# Freezing a dust cloud by thinning its plasma

Charged dust grains in a plasma repel one another and can form a crystal. Two numbers decide whether they do. The bare coupling $\Gamma$ is the unscreened repulsion energy of two grains one Wigner–Seitz radius $a$ apart, divided by the thermal energy. The screening parameter is $\kappa=a/\lambda$, where $\lambda$ is the distance over which the plasma screens the repulsion. Freezing therefore happens across a line in the $(\kappa,\Gamma)$ plane.

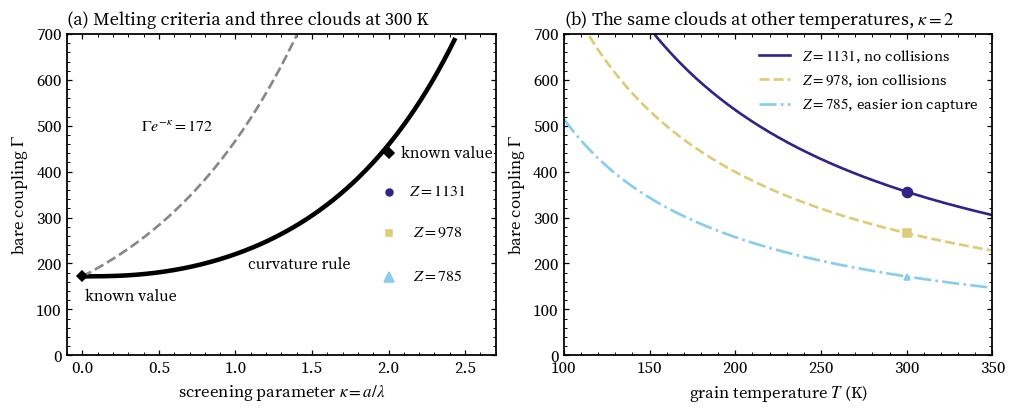

In panel (a), the solid black line estimates this boundary from the curvature of the repulsion, which supplies the restoring force on a displaced grain. Crystals lie above it. The coloured markers are model clouds in argon, with the grain charge number $Z$ calculated under three assumptions about ion collection. All three are fluid.

How much must the ion density $n_i$ fall for the dark blue cloud to freeze? Keep the grains' charge, spacing and temperature fixed, so that $\Gamma$ stays put, and move left from the marker to the black line. They meet near $\kappa=1.7$. Ions do most of the screening, so at fixed ion temperature $\lambda\propto n_i^{-1/2}$ and $\kappa^2\propto n_i$. Hence

$$\frac{n_{i,\text{freeze}}}{n_i}\approx\left(\frac{1.7}{2.0}\right)^2\approx0.72 .$$

Removing little more than a quarter of the ions is enough. The estimate assumes equal repulsion in all directions; ion flow past the grains would spoil that.

Repeat the step from the yellow square, and the ion density has to fall by more than half. The boundary flattens towards the left, so each further drop in $\Gamma$ costs a larger change in screening. The light blue triangle sits level with the very end of the line, where thinning the plasma alone has nothing left to give.

Thinning and cooling together can still freeze that cloud. A colder gas cools ions and grains alike, and $\kappa^2\propto n_i/T$, so letting $n_i$ fall in step with the temperature $T$ holds $\kappa$ at 2, as in panel (b). With the charge still fixed, follow the light blue curve up to the height of the upper black diamond in (a): temperature and ion density must both drop to about 0.4 of their starting values.